Generation-recombination noise of a nitrogen-doped 4H-SiC resistor at 200 K

PROBLEM

A bar of n-type 4H-SiC has length L = 10 µm, width w = 2 µm and thickness d = 0.2 µm. It holds n_d = 10¹⁷ cm⁻³ nitrogen donors and no acceptors. At T = 200 K a constant voltage drives a mean current I = 10 µA through it.

Describe the bar by a model with these parameters:

• one donor level with an assumed ionisation energy E_d = 80 meV, which binds at most one electron, in either of two spin states
• assumed effective densities of states at 200 K: N_c = 10¹⁹ cm⁻³ in the conduction band and N_v = 10¹⁹ cm⁻³ in the valence band
• an assumed coefficient B = 10⁻⁸ cm³/s for capture of a free electron by an ionised donor
• a band gap E_g = 3.26 eV (compiled value, Deguchi 2016), used here at 200 K

Find
(a) the mean number N₀ of free electrons,
(b) the relaxation time τ and the corner frequency of the noise,
(c) the rms fluctuation of the electron number,
(d) the spectral density of the electron number and of the current at f = 100 MHz.

Conventions: spectral densities are one-sided, so their integral over f from 0 to ∞ is the variance. Lower-case n and n_d are densities; N and N_d are numbers in the volume V = L w d. The mobility is constant, and Boltzmann statistics apply to the bands.

SOLUTION

Step 1. Mean number of electrons

Let E_F be the Fermi level, E_c the conduction band edge and E_D = E_c − E_d the donor level. Without acceptors, charge balance makes the density of ionised donors equal to n minus the hole density p. The product n p = N_c N_v exp(−E_g/kT) gives an expected number p V = 5.8 × 10⁻⁷³ of holes in the whole bar. The model therefore sets p = 0: n donors per volume are ionised and n_d − n are neutral.

The two spin states of the bound electron give

(n_d − n)/n = 2 exp[(E_F − E_D)/kT],  n = N_c exp[(E_F − E_c)/kT].

Dividing the second relation by the first removes E_F:

n²/(n_d − n) = K,  K = (N_c/2) exp(−E_d/kT).

With kT = 17.2 meV, K = 4.82 × 10¹⁶ cm⁻³. The positive root of n² + K n − K n_d = 0 is

n = [−K + √(K² + 4 K n_d)]/2 = 4.94 × 10¹⁶ cm⁻³.

Thus 49.4 % of the donors are ionised. The volume is V = 4 µm³, so

N_d = n_d V = 4.00 × 10⁵,  N₀ = n V = 1.98 × 10⁵.

Step 2. Rates and relaxation time

Each neutral donor can emit its electron, with a rate e per donor. Each of the N free electrons can be captured by any of the N ionised donors. The total rates, in events per second, are

generation: g(N) = e (N_d − N)
recombination: r(N) = B N²/V.

At equilibrium g(N₀) = r(N₀), which fixes the emission rate:

e = B n²/(n_d − n) = B K = 4.82 × 10⁸ s⁻¹.

Write N = N₀ + δN. To first order in δN, the net rate is

g − r = −δN/τ,  1/τ = r′(N₀) − g′(N₀) = 2 B n + e.

The minus sign in front of g′ matters: since g′ = −e, generation adds to the relaxation rate. Inserting e gives

τ = (n_d − n)/[B n (2n_d − n)].

The numbers are

1/τ = 9.88 × 10⁸ s⁻¹ + 4.82 × 10⁸ s⁻¹ = 1.47 × 10⁹ s⁻¹
τ = 0.680 ns.

Step 3. Variance

In a short time dt, N rises by 1 with probability g dt and falls by 1 with probability r dt. The corresponding changes of N² are 2N + 1 and −2N + 1. Averaging them gives

d⟨N²⟩/dt = 2⟨N (g − r)⟩ + ⟨g + r⟩.

In the steady state the left side is zero, and so is ⟨g − r⟩. Hence N in the first average can be replaced by δN. With g − r = −δN/τ and, to leading order, ⟨g + r⟩ = 2 g(N₀),

0 = −2⟨δN²⟩/τ + 2 g(N₀),  so  var N = g(N₀) τ.

Substituting g(N₀) = B N₀²/V and τ from Step 2 gives

var N = N₀ (N_d − N₀)/(2N_d − N₀).

This is less than N₀/2, because 2(N_d − N₀) is less than 2N_d − N₀. For the bar,

var N = 6.64 × 10⁴,  σ = √(var N) = 258 electrons.

The relative fluctuation is σ/N₀ = 0.130 %. It also checks the linearisation: in r(N), the quadratic term divided by the linear term is δN/(2N₀), which for δN = σ is 0.0652 %.

Step 4. Spectrum of the electron number

After a given deviation δN(0), the mean deviation obeys d⟨δN⟩/dt = −⟨δN⟩/τ and decays as exp(−t/τ). Multiplying by δN(0) and averaging gives the autocorrelation

C(t) = var N · exp(−|t|/τ).

The Wiener–Khinchin theorem for a stationary process then yields

S_N(f) = 4 ∫₀^∞ C(t) cos(2πft) dt = 4 var N τ/[1 + (2πfτ)²].

Its integral over f from 0 to ∞ is var N, as the one-sided convention requires. The spectrum falls to half its low-frequency value at

f_c = 1/(2πτ) = 234 MHz.

The low-frequency value is S_N(0) = 4 var N τ = 1.81 × 10⁻⁴ s, where 1 s = 1/Hz. At 100 MHz the factor 1/[1 + (f/f_c)²] equals 0.845, so

S_N(100 MHz) = 1.53 × 10⁻⁴ s.

Step 5. Spectrum of the current

Let each cross-section of the bar have n w d free electrons per length. A small change δn(x) of the density changes the resistance by

δR/R = −(1/L) ∫₀^L [δn(x)/n] dx = −δN/N₀,

where δn(x) is averaged over the cross-section. At constant voltage δI/I = −δR/R = δN/N₀. Therefore

S_I(f) = I² S_N(f)/N₀².

At 100 MHz this gives

S_I = (10 µA)² × 1.53 × 10⁻⁴ s/(1.98 × 10⁵)² = 3.91 × 10⁻²⁵ A²/Hz
√S_I = 0.626 pA/√Hz.

Step 6. Check by a second route

Since var N = B N₀² τ/V, the electron number cancels from the relative current noise:

S_I(f)/I² = (4 B τ²/V)/[1 + (f/f_c)²].

The units are (cm³/s) · s²/cm³ = s = 1/Hz. The right side gives 3.91 × 10⁻¹⁵ Hz⁻¹ at 100 MHz, and multiplying it by I² returns the value of S_I in Step 5. At fixed densities and fixed current, doubling V halves S_I.

With heavier doping the low-frequency plateau of S_I drops and the corner moves to higher frequency, yet far above the corners the curves merge, because τ cancels there and S_I tends to 4 B I²/[V (2πf)²]. The curves show S_I(f) for n_d = 1 × 10¹⁶, 1 × 10¹⁷ and 1 × 10¹⁸ cm⁻³, with T = 200 K, I = 10 µA, V = 4 µm³ and the other model parameters held fixed; the vertical line marks f_c of the bar in the problem.

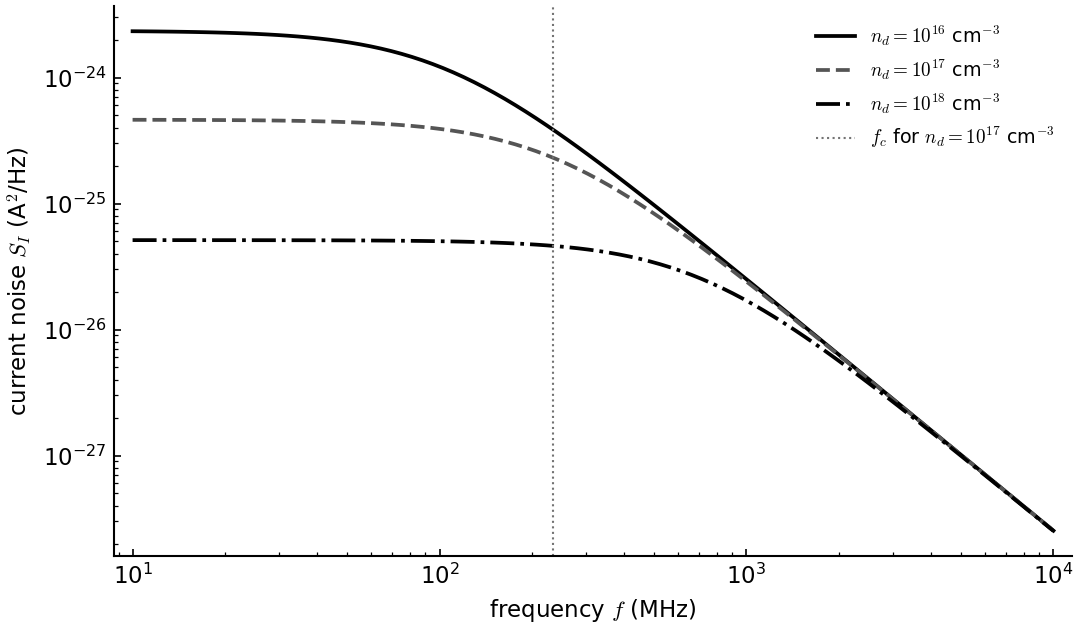

ANSWERS

(a) N₀ = 1.98 × 10⁵ free electrons
(b) τ = 0.680 ns, f_c = 234 MHz
(c) σ = 258 electrons
(d) S_N = 1.53 × 10⁻⁴ Hz⁻¹ and S_I = 3.91 × 10⁻²⁵ A²/Hz at 100 MHz

These values belong to the model with the assumed E_d, N_c, N_v and B. The formulas hold for one donor level without acceptors, to leading order in small fluctuations about equilibrium. S_I is the generation-recombination part of the current noise.